Concentration ripple from pulsed liquid injection: comments in the margin

The result under comment. A liquid injector opens once per period T, and its vapour enters a mixer as rectangular pulses that last a fraction d of the period (the duty, 0 < d < 1). The mixer has the time constant τ. Once the start-up transient has died away, the outlet ripple is

r = (1 − e^(−dT/τ)) (1 − e^(−(1−d)T/τ)) / [d (1 − e^(−T/τ))].

Here r is the peak-to-peak swing divided by the time mean. For short pulses, d → 0, it tends to T/τ.

Comment 1, on "mixer": what is being balanced

The premises are these. The gas is ideal and perfectly mixed, so the outlet has the composition of the interior. Volume V, pressure p and gas temperature θ are constant. The precursor neither reacts, condenses nor adsorbs in the mixer. The total molar inflow F is constant: during a pulse the carrier flow is lowered by the amount of the vapour flow.

The mixer then holds a fixed amount of gas, n = pV/(Rθ). Since n does not change, the total outflow equals F. With y the precursor mole fraction inside and y_in that of the feed, the precursor balance is

n dy/dt = F y_in − F y.

Division by F gives

τ dy/dt = y_in − y, with τ = n/F. (1)

The concentration is c = y p/(Rθ), a constant times y. The ratio r is therefore the same for concentration and for mole fraction.

In terms of volume, τ = V/Q with Q = FRθ/p. This Q is the volumetric flow at the pressure and temperature of the mixer, so a flow quoted at standard conditions has to be converted before it is used here.

Comment 2, on "constant flow": where the premise enters

Suppose instead that the carrier flow F_c stays fixed and a vapour flow F_v is added during the pulse. With n still constant, the outflow rises to F_c + F_v, and the balance reads

n dy/dt = F_v − (F_c + F_v) y.

The time constant is n/F_c between pulses and n/(F_c + F_v) during them. The feed fraction in the pulse is y_p = F_v/(F_c + F_v), so the second time constant is (1 − y_p) times the first. A single τ in all three exponentials thus rests on the constant total flow. The rest of these comments keep that premise.

Comment 3, on "rectangular": the two arcs

Count time from the start of a pulse. The feed has y_in = y_p for 0 ≤ t < dT and y_in = 0 for dT ≤ t < T, and then repeats. On each piece (1) is linear with a constant source, so

pulse on: y(t) = y_p + [y(0) − y_p] e^(−t/τ), (2)
pulse off: y(t) = y(dT) e^(−(t−dT)/τ). (3)

Because y_in is bounded, dy/dt is bounded and y cannot jump. The end value of each arc is the start value of the next.

Comment 4, on "once the transient has died away": why one periodic state is reached

Write A = e^(−dT/τ) and B = e^(−(1−d)T/τ), so that AB = e^(−T/τ). Let y_k be the mole fraction at the start of the pulse that follows k complete periods. Equations (2) and (3) in succession give

y_(k+1) = B [y_p (1 − A) + A y_k].

A periodic state requires y_(k+1) = y_k. This linear equation has one solution, since AB < 1:

y_min = y_p B (1 − A)/(1 − AB). (4)

Subtracting the fixed-point equation from the recursion leaves

y_k − y_min = (AB)^k (y_0 − y_min) = e^(−kT/τ) (y_0 − y_min).

Every starting composition therefore leads to the same periodic state, and the deviation decays with the mixer's own time constant τ, whatever the duty.

At the end of the pulse, (3) and periodicity give y(dT) = y_min/B, hence

y_max = y_p (1 − A)/(1 − AB). (5)

Comment 5, on "peak-to-peak": why the extremes sit at the switching times

The names y_min and y_max still need a reason. From (4),

y_p − y_min = y_p [(1 − AB) − B(1 − A)]/(1 − AB) = y_p (1 − B)/(1 − AB) > 0.

The on-arc starts below y_p and approaches it exponentially, so it rises throughout the pulse. The off-arc is a positive decaying exponential, so it falls until the next pulse. One rise and one fall per period put the minimum at the start of the pulse and the maximum at its end. The swing is

y_max − y_min = y_max (1 − B) = y_p (1 − A)(1 − B)/(1 − AB). (6)

Comment 6, on "mean": no integral of the arcs is needed

Integrate (1) over one period of the periodic state. The left side is τ[y(T) − y(0)] = 0, so the integrals of y and y_in are equal. The time mean is

ȳ = d y_p. (7)

The mixer changes the swing and leaves the mean alone. Dividing (6) by (7) gives

r = (1 − A)(1 − B)/[d(1 − AB)], (8)

which is the stated result. The pulse height y_p has cancelled.

The mean in (7) is not in general the midpoint of the extremes. With x = T/τ, (4) and (5) give

(y_max + y_min)/2 = y_p {1/2 − sinh[(1/2 − d)x]/[2 sinh(x/2)]}.

For 0 < d < 1/2, the convexity of sinh on positive arguments gives sinh[(1/2 − d)x] < (1 − 2d) sinh(x/2). The midpoint then exceeds d y_p, and a ripple referred to the midpoint comes out smaller than r.

Comment 7, on "short pulses": two limits that must be kept apart

Take a factor e^(−x/2) out of the numerator and the denominator of (8). This leaves

r = 2 sinh(dx/2) sinh[(1 − d)x/2]/[d sinh(x/2)].

Put a = dx/2 and b = (1 − d)x/2, so that a + b = x/2. The addition theorem sinh(a + b) = sinh a cosh b + cosh a sinh b turns this into

r = 2/[d (coth a + coth b)]. (9)

Short pulse, fixed period. As d → 0, d coth(dx/2) → 2/x, while d coth b → 0. Hence r → x = T/τ. This holds for any fixed ratio T/τ, large or small. In this limit the dose arrives as a jump of height ȳT/τ, which decays until the next jump.

Short period, fixed duty. As x → 0, coth a and coth b approach 1/a and 1/b in ratio, so

r/x → 2ab/[d x (a + b)] = 1 − d.

The leading form is therefore r ≈ (1 − d)T/τ. Raising the injection frequency at fixed duty does not remove the factor 1 − d.

Equation (9) also gives a bound. For positive z, tanh z < z, so coth z > 1/z, and

r < (1 − d)T/τ < T/τ. (10)

A period T ≤ r* τ/(1 − d) is thus sufficient to keep the ripple below a chosen limit r*.

In the opposite limit, T/τ → ∞ at fixed duty, A and B vanish and r → 1/d. The outlet then swings through the full height y_p about the mean d y_p.

How does the ripple pass from the short-period form to this limit as T/τ grows? The plot shows r from (8) on logarithmic axes for the fixed duties d = 0.1, 0.5 and 0.9, together with the bound T/τ. Each curve first runs parallel to the bound, lower by the factor 1 − d, and then levels off at 1/d.

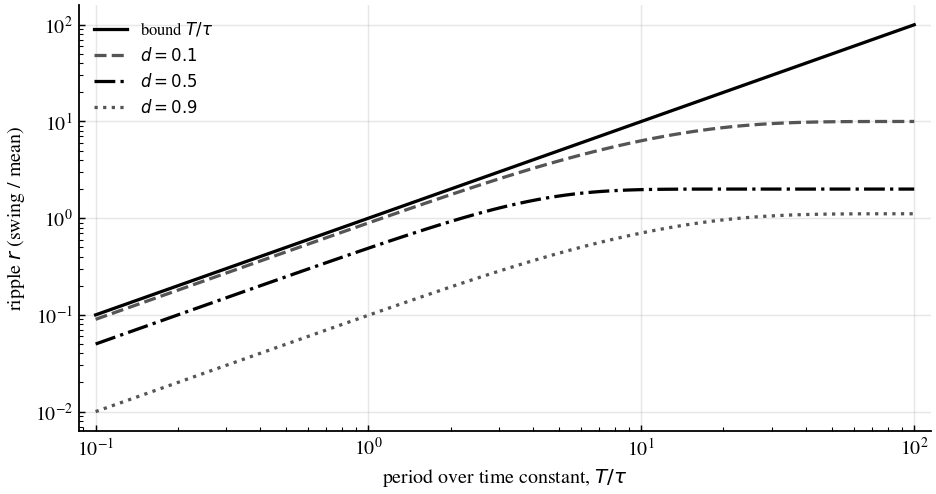

Comment 8, on "duty": longer pulses at the same dose

Hold T, τ and the mean fixed, and lengthen the pulse while lowering its height. The product formula for two hyperbolic sines gives

r = g(d)/[d sinh(x/2)], with g(d) = cosh(x/2) − cosh[(1/2 − d)x].

Here g(0) = 0 and g″(d) = −x² cosh[(1/2 − d)x] < 0. A strictly concave function that starts from zero has a falling ratio g(d)/d. The ripple therefore decreases steadily as the duty grows.

Comment 9, on "rectangular" once more: what survives an evaporation tail

Let the vapour feed have any non-negative, bounded, piecewise continuous shape of period T and positive mean ȳ, with the total flow still constant. The periodic solution of (1) is a weighted average of the past feed,

y(t) = (1/τ) ∫₀^∞ e^(−u/τ) y_in(t − u) du,

so y ≥ 0. Its mean is again that of the feed, by the argument of comment 6. Let y have its maximum at t₁ and its next minimum at t₂, with t₂ ≤ t₁ + T. Integrating (1) between them gives

y_max − y_min = (1/τ) ∫ (y − y_in) dt ≤ (1/τ) ∫ y dt ≤ Tȳ/τ.

The first two integrals run from t₁ to t₂. The last step extends the range to a whole period, which cannot lower the integral of a non-negative function. The bound r ≤ T/τ thus needs no knowledge of how the liquid evaporates; formula (8) does need the rectangular shape.

Comment 10, with numbers: a TEOS injector

A TEOS (tetraethoxysilane) injector runs at 5 Hz into a mixing volume with τ = 0.5 s. The model assumes a rectangular vapour pulse of 20 ms and an assumed precursor mole fraction of 0.02 in the feed during the pulse. The results below belong to this model.

The period is T = 0.2 s, so T/τ = 0.4 and d = 0.1. The two exponentials are A = 0.9608 and B = 0.6977. Equations (4), (5) and (7) give

y_min = 0.001660, y_max = 0.002379, ȳ = 0.002000.

The ripple from (8) is

r = 0.3596, or 36.0 % of the mean, peak to peak.

The short-period form (1 − d)T/τ gives 0.3600, and the bound for an arbitrary pulse shape, T/τ, gives 0.4000. The values stand in the order required by (10).

If the mixer starts free of precursor, the deviation at the start of a pulse is initially y_min in size. It has fallen to no more than a fraction 0.01 of that after 12 complete periods.

For a ripple limit r* = 0.05 at the same frequency and pulse length, (10) gives a sufficient time constant τ = (1 − d)T/r* = 3.60 s. At fixed pressure, temperature and total flow, the mixing volume must then grow by a factor of 7.20.